## Spin-flip, double-attachment and double-ionisation descriptions of a broken bond

Two dangling-bond orbitals face each other at the surface of a model silicon crystal and share two electrons. Pulling the two sites apart breaks the bond between them. The lowest singlet then needs two closed-shell determinants, yet it can be reached from a single determinant in three ways: by flipping one spin of the high-spin triplet, by attaching two electrons to the empty pair, or by removing two electrons from the filled pair. In the two-orbital space all three ways give full configuration interaction (full CI), meaning diagonalisation in all determinants with two electrons and $M_s=0$.

### Model and conventions

Let $l$ and $r$ be real, orthonormal orbitals on the left and right site, equivalent by symmetry. The operators $l_\sigma^\dagger$ and $r_\sigma^\dagger$ create an electron of spin $\sigma=\alpha,\beta$, and $n_l$, $n_r$ count the electrons on each site. The model Hamiltonian is

$$
\begin{aligned}
H={}&\varepsilon(n_l+n_r)-t\sum_\sigma\left(l_\sigma^\dagger r_\sigma+r_\sigma^\dagger l_\sigma\right)
+U\left(n_{l\alpha}n_{l\beta}+n_{r\alpha}n_{r\beta}\right)+V n_l n_r\\
&+\kappa\sum_{\sigma\tau}l_\sigma^\dagger r_\tau^\dagger l_\tau r_\sigma
+\kappa\left(l_\alpha^\dagger l_\beta^\dagger r_\beta r_\alpha+r_\alpha^\dagger r_\beta^\dagger l_\beta l_\alpha\right).
\end{aligned}
$$

Here $\varepsilon$ is the site energy, $t>0$ the hopping energy, $U$ the repulsion of two electrons on one site, $V$ that of two electrons on different sites, and $\kappa\ge 0$ the exchange integral. The integral $(ll|lr)$ and its symmetry partners are set to zero in the model. Two abbreviations are used throughout:

$$
D=U-V>0,\qquad S=\sqrt{\tfrac14D^2+4t^2}.
$$

With $|0\rangle$ the empty pair, a determinant with one electron of each spin is written with the $\alpha$ operator first:

$$
|p\bar q\rangle=p_\alpha^\dagger q_\beta^\dagger|0\rangle .
$$

The $M_s=0$ sector with two electrons has four determinants: $|l\bar r\rangle$, $|r\bar l\rangle$, $|l\bar l\rangle$ and $|r\bar r\rangle$.

### Three references, one space

The three references are

$$
|0\rangle,\qquad |T\rangle=l_\alpha^\dagger r_\alpha^\dagger|0\rangle,\qquad
|F\rangle=l_\alpha^\dagger r_\alpha^\dagger l_\beta^\dagger r_\beta^\dagger|0\rangle .
$$

$H$ conserves the electron number $N$ and the spin projection $M_s$. In two orbitals, each reference is the one determinant with its pair of values: $(0,0)$, $(2,1)$ and $(4,0)$. Each is therefore an eigenstate of $H$. The hopping and pair-transfer terms give zero on all three, and the remaining terms give

$$
E_0=0,\qquad E_T=2\varepsilon+V-\kappa,\qquad E_F=2(2\varepsilon+V)+2(U+V-\kappa) .
$$

The same counting settles the coupled-cluster ground-state problem. A cluster operator that conserves $N$ and $M_s$ has no other determinant to reach, so it vanishes, and the similarity-transformed Hamiltonian is $H$ itself.

The target states are generated by a linear operator $R$ acting on a reference. In the spin-flip (SF) case, $R$ removes an $\alpha$ electron and creates a $\beta$ electron. In the double-electron-attachment (DEA) case it creates two particles, and in the double-ionisation (DIP) case it creates two holes. Anticommuting the operators into the standard order gives the following dictionary.

| Determinant | SF, acting on $\lvert T\rangle$ | DEA, acting on $\lvert 0\rangle$ | DIP, acting on $\lvert F\rangle$ |
|---|---|---|---|
| $\lvert l\bar r\rangle$ | $r_\beta^\dagger r_\alpha$ | $l_\alpha^\dagger r_\beta^\dagger$ | $l_\beta r_\alpha$ |
| $\lvert r\bar l\rangle$ | $-l_\beta^\dagger l_\alpha$ | $r_\alpha^\dagger l_\beta^\dagger$ | $r_\beta l_\alpha$ |
| $\lvert l\bar l\rangle$ | $l_\beta^\dagger r_\alpha$ | $l_\alpha^\dagger l_\beta^\dagger$ | $-r_\beta r_\alpha$ |
| $\lvert r\bar r\rangle$ | $-r_\beta^\dagger l_\alpha$ | $r_\alpha^\dagger r_\beta^\dagger$ | $-l_\beta l_\alpha$ |

As an example of the signs, $r_\alpha|T\rangle=-l_\alpha^\dagger|0\rangle$, and hence $r_\beta^\dagger r_\alpha|T\rangle=-r_\beta^\dagger l_\alpha^\dagger|0\rangle=|l\bar r\rangle$.

Each column contains four operators and produces all four determinants. The equation of motion for a reference $|X\rangle$ with energy $E_X$ is

$$
[H,R_k]\,|X\rangle=\omega_k R_k|X\rangle .
$$

Since $H|X\rangle=E_X|X\rangle$, this is equivalent to $H R_k|X\rangle=(E_X+\omega_k)R_k|X\rangle$. The vectors $R_k|X\rangle$ range over the whole sector, so the equation is the full CI eigenvalue problem with its energies measured from $E_X$:

$$
\omega_k^{\rm SF}=E_k-E_T,\qquad \omega_k^{\rm DEA}=E_k-E_0,\qquad \omega_k^{\rm DIP}=E_k-E_F .
$$

In this convention every $\omega$ is the final energy minus the reference energy. Differences between two roots are the same in all three descriptions.

### Closed solution

In the order $|l\bar r\rangle,|r\bar l\rangle,|l\bar l\rangle,|r\bar r\rangle$, the Hamiltonian matrix is

$$
\mathbf H=2\varepsilon\,\mathbf 1+
\begin{pmatrix}
V&\kappa&-t&-t\\
\kappa&V&-t&-t\\
-t&-t&U&\kappa\\
-t&-t&\kappa&U
\end{pmatrix}.
$$

Sums and differences of the determinants reduce it. The difference $(|l\bar r\rangle-|r\bar l\rangle)/\sqrt2$ is an eigenvector with energy $2\varepsilon+V-\kappa$. This is the $M_s=0$ component of the triplet, and its energy equals $E_T$. The difference $(|l\bar l\rangle-|r\bar r\rangle)/\sqrt2$ is a singlet eigenvector with energy $2\varepsilon+U-\kappa$.

The two sums, a covalent and an ionic singlet,

$$
|C\rangle=\frac{|l\bar r\rangle+|r\bar l\rangle}{\sqrt2},\qquad
|I\rangle=\frac{|l\bar l\rangle+|r\bar r\rangle}{\sqrt2},
$$

are coupled by $-2t$, which leaves the block

$$
2\varepsilon+\kappa+\begin{pmatrix}V&-2t\\-2t&U\end{pmatrix},
\qquad
E_\pm=2\varepsilon+\kappa+\frac{U+V}{2}\pm S .
$$

Subtracting $E_T$ gives the four spin-flip roots:

$$
\omega^{\rm SF}=\;\tfrac12D+2\kappa-S,\qquad 0,\qquad D,\qquad \tfrac12D+2\kappa+S .
$$

The root at zero is the triplet reached from its own $M_s=1$ partner. The first root is the gap between the lower even singlet and the triplet,

$$
\omega_-=E_--E_T=\tfrac12D+2\kappa-\sqrt{\tfrac14D^2+4t^2}.
$$

Its eigenvector follows from the first row of the block. Up to normalisation,

$$
|\Psi_-\rangle\propto|C\rangle+q\,|I\rangle,\qquad q=\frac{S-D/2}{2t}.
$$

Inserting the dictionary turns this one vector into three operators:

$$
\begin{aligned}
R^{\rm SF}&\propto r_\beta^\dagger r_\alpha-l_\beta^\dagger l_\alpha+q\left(l_\beta^\dagger r_\alpha-r_\beta^\dagger l_\alpha\right),\\
R^{\rm DEA}&\propto l_\alpha^\dagger r_\beta^\dagger+r_\alpha^\dagger l_\beta^\dagger+q\left(l_\alpha^\dagger l_\beta^\dagger+r_\alpha^\dagger r_\beta^\dagger\right),\\
R^{\rm DIP}&\propto l_\beta r_\alpha+r_\beta l_\alpha-q\left(r_\beta r_\alpha+l_\beta l_\alpha\right).
\end{aligned}
$$

### Sign of the gap and the dissociation limit

The gap $\omega_-$ is negative when $S>\tfrac12D+2\kappa$. Both sides are positive, so squaring preserves the inequality and gives

$$
\omega_-<0\quad\Longleftrightarrow\quad t^2>\kappa\left(\kappa+\tfrac12D\right).
$$

Hopping lowers the singlet, while exchange lowers the triplet. For $\kappa=0$ and $t>0$ the gap is negative. For $t=0$ and $\kappa>0$ it equals $2\kappa$, and the triplet lies below. The completeness of the three descriptions holds for both signs.

At dissociation $t$ and $\kappa$ tend to zero while $D$ tends to a positive value, and the closed form gives $\omega_-\to0$. If $\kappa$ falls in proportion to $t^2$, expansion of the square root gives the leading behaviour

$$
\omega_-\simeq 2\kappa-\frac{4t^2}{D}.
$$

The gap therefore approaches zero from below when $2t^2>\kappa D$ in the limit, and from above when $2t^2<\kappa D$.

### Numbers

All parameters are assumed values of the model. At zero stretch, $\varepsilon$ = −5 eV, $U$ = 4 eV, $V_0$ = 2 eV, $t_0$ = 0.8 eV and $\kappa_0$ = 0.05 eV. The four states then have the following energies relative to the three references, in eV.

| State | $\omega^{\rm SF}$ | $\omega^{\rm DEA}$ | $\omega^{\rm DIP}$ |
|---|---|---|---|
| Lower even singlet | -0.787 | -8.837 | -4.737 |
| Triplet, $M_s=0$ | 0 | -8.050 | -3.950 |
| Odd ionic singlet | 2.000 | -6.050 | -1.950 |
| Upper even singlet | 2.987 | -5.063 | -0.963 |

Each column is a constant shift of the others. The shift from SF to DEA is $E_T$ = -8.050 eV, and the shift from DIP to DEA is $E_F$ = -4.100 eV. With $D$ and $\kappa$ held at these values, the gap changes sign at $t$ = 0.229 eV.

To break the bond, let the sites move apart by a stretch $s$, with the assumed forms

$$
t=t_0e^{-s/\lambda},\qquad \kappa=\kappa_0e^{-2s/\lambda},\qquad V=\frac{V_0}{1+s/d_0},
$$

where $\lambda$ = 1 Å and $d_0$ = 3 Å are also assumed, and $\varepsilon$ and $U$ stay fixed. The last two columns of the next table are explained in the following section.

| $s$ (Å) | $t$ (eV) | $D$ (eV) | $\omega_-$ (meV) | $W_g$ | $\omega_g$ (eV) |
|---|---|---|---|---|---|
| 0 | 0.8 | 2.00 | −787 | 0.924 | −0.500 |
| 1 | 0.294 | 2.50 | −118 | 0.713 | 0.675 |
| 2 | 0.108 | 2.80 | −14.8 | 0.576 | 1.19 |
| 4 | 0.0147 | 3.14 | −0.240 | 0.509 | 1.54 |

The gap is negative in every row and rises towards zero. The sign holds for every $s\ge0$ in this model. With $x=e^{-s/\lambda}\le1$ and $D\le U$,

$$
\kappa\left(\kappa+\tfrac12D\right)\le x^2\left(\kappa_0^2+\tfrac12\kappa_0U\right)<x^2t_0^2=t^2,
$$

because the assumed parameters satisfy $\kappa_0^2+\tfrac12\kappa_0U<t_0^2$.

### Comparison with a closed-shell reference

Let $g=(l+r)/\sqrt2$ and $u=(l-r)/\sqrt2$ be the bonding and antibonding orbitals. The closed-shell determinant and its doubly excited partner are

$$
|g\bar g\rangle=\frac{|C\rangle+|I\rangle}{\sqrt2},\qquad
|u\bar u\rangle=\frac{|I\rangle-|C\rangle}{\sqrt2}.
$$

The weight of $|g\bar g\rangle$ in the normalised state $\Psi_-$ is

$$
W_g=\frac{(1+q)^2}{2(1+q^2)}=\frac12\left(1+\frac{2t}{S}\right),
$$

and $|u\bar u\rangle$ carries the rest. As $t\to0$ at positive $D$, both weights tend to one half.

The energy of $|g\bar g\rangle$ relative to the triplet is

$$
\omega_g=\langle g\bar g|H|g\bar g\rangle-E_T=\tfrac12D+2\kappa-2t .
$$

Spin-conserving single excitations from $|g\bar g\rangle$ produce $|g\bar u\rangle$ and $|u\bar g\rangle$. Their sum is $|l\bar l\rangle-|r\bar r\rangle$ and their difference is $|r\bar l\rangle-|l\bar r\rangle$. Both are proportional to eigenvectors of $H$ found above and are orthogonal to $|g\bar g\rangle$, so they cannot lower its energy. CI with single excitations thus leaves the error

$$
\omega_g-\omega_-=S-2t ,
$$

which tends to $D/2$ at dissociation. The missing fourth determinant is $|u\bar u\rangle$, a double excitation from $|g\bar g\rangle$. From $|T\rangle$, in contrast, it is a single spin flip: rotating the orbitals from $l,r$ to $g,u$ changes $|T\rangle$ by no more than a sign, and the operator $u_\beta^\dagger g_\alpha$ gives $|u\bar u\rangle$ up to a sign. The SF description therefore treats both closed-shell determinants at the same excitation rank. The DEA and DIP descriptions do so too, with two-particle and two-hole operators.

The closed-shell energy $\omega_g$ is compared with the full CI gap $\omega_-$ in the plot against the stretch $s$, with $U$ = 4 eV, $V_0$ = 2 eV, $t_0$ = 0.8 eV, $\kappa_0$ = 0.05 eV, $\lambda$ = 1 Å and $d_0$ = 3 Å held fixed. As the bond breaks, $\omega_-$ rises towards the triplet from below, while $\omega_g$ crosses the triplet and keeps rising. The vertical distance between the curves is the error $S-2t$, which grows with the stretch.

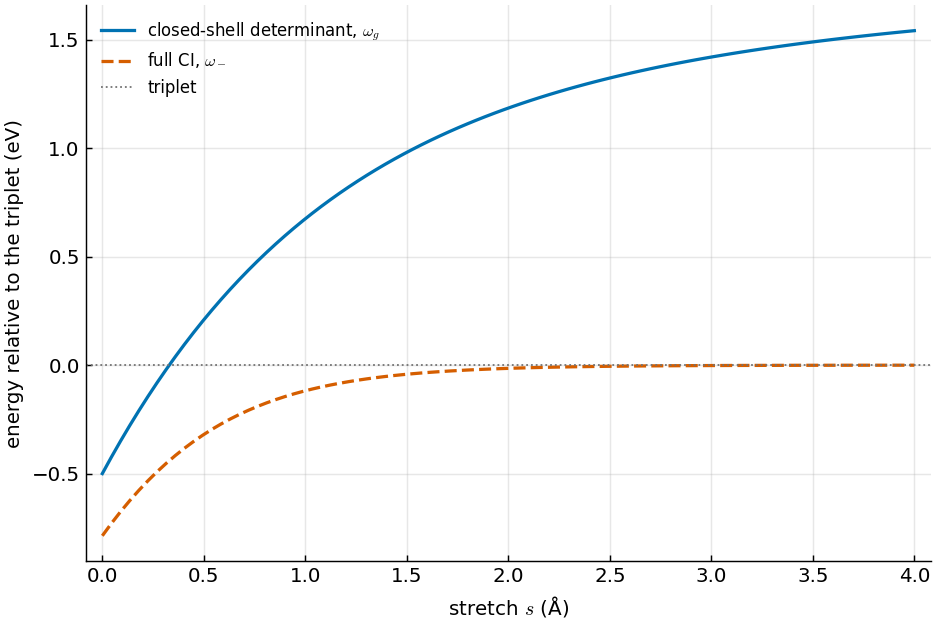

### Comparison with the general statement

The closed solution used special integrals, but the spanning argument did not. For two electrons in two orthonormal orbitals and any Hamiltonian that conserves $N$ and $M_s$, the three references are eigenstates, and each operator manifold spans the same four determinants. Unequal sites or further two-electron integrals change the matrix and leave the equivalence intact. If $H$ also commutes with the total spin, its eigenvectors in this complete sector can be chosen as pure singlets and triplets.

The number of orbitals is an essential premise. With $m$ orthonormal orbitals, the two-electron sector with $M_s=0$ has $m^2$ determinants. The manifolds now have different sizes:

- **SF:** single flips from a triplet with $l$ and $r$ occupied give $m$ determinants for each of the two electrons.
- **DEA:** two-particle attachments to the empty system give all $m^2$.
- **DIP:** two-hole removals from the determinant with $l$ and $r$ doubly occupied give four.

For $m=3$ these counts are 6, 9 and 4 out of 9. DEA from the empty system remains full CI for two electrons, since the empty reference is still the one state with $N=0$. The other two linear manifolds are incomplete.

The loss also affects spin. For $p\ne q$ and $M_s=0$, in units of $\hbar^2$,

$$
S^2_{\rm op}|p\bar q\rangle=|p\bar q\rangle-|q\bar p\rangle .
$$

With a third orbital $v$, the flip $l_\alpha\to v_\beta$ gives $|r\bar v\rangle$ up to a sign. Its partner $|v\bar r\rangle$ needs an $\alpha$ electron in $v$, which no single flip supplies. The SF manifold is then not invariant under $S^2_{\rm op}$, whereas for $m=2$ both partners are present.

### Problem: unequal sites

Give the left and right orbitals the energies $\varepsilon-\delta/2$ and $\varepsilon+\delta/2$, with $\delta>0$, and set $t=0$. Find the spin-flip roots and the condition for a singlet below the triplet. Evaluate the lowest root for an assumed $\delta$ of 2.5 eV and the zero-stretch values of $U$, $V$ and $\kappa$.

**Solution.** The triplet energy is unchanged, because $|T\rangle$ holds one electron on each site. The determinants $|l\bar r\rangle$ and $|r\bar l\rangle$ again give the roots $0$ and $2\kappa$. The ionic determinants have energies $2\varepsilon+U\mp\delta$ and are coupled by $\kappa$, so the other two roots are

$$
\omega=D+\kappa\pm\sqrt{\delta^2+\kappa^2}.
$$

The lower one is negative when $\delta^2>D(D+2\kappa)$, that is, for $\delta$ above 2.05 eV with the stated values. At the assumed $\delta$ the lowest root is −0.450 eV. The ground state is then a singlet without any hopping, and the four single spin flips still reproduce full CI.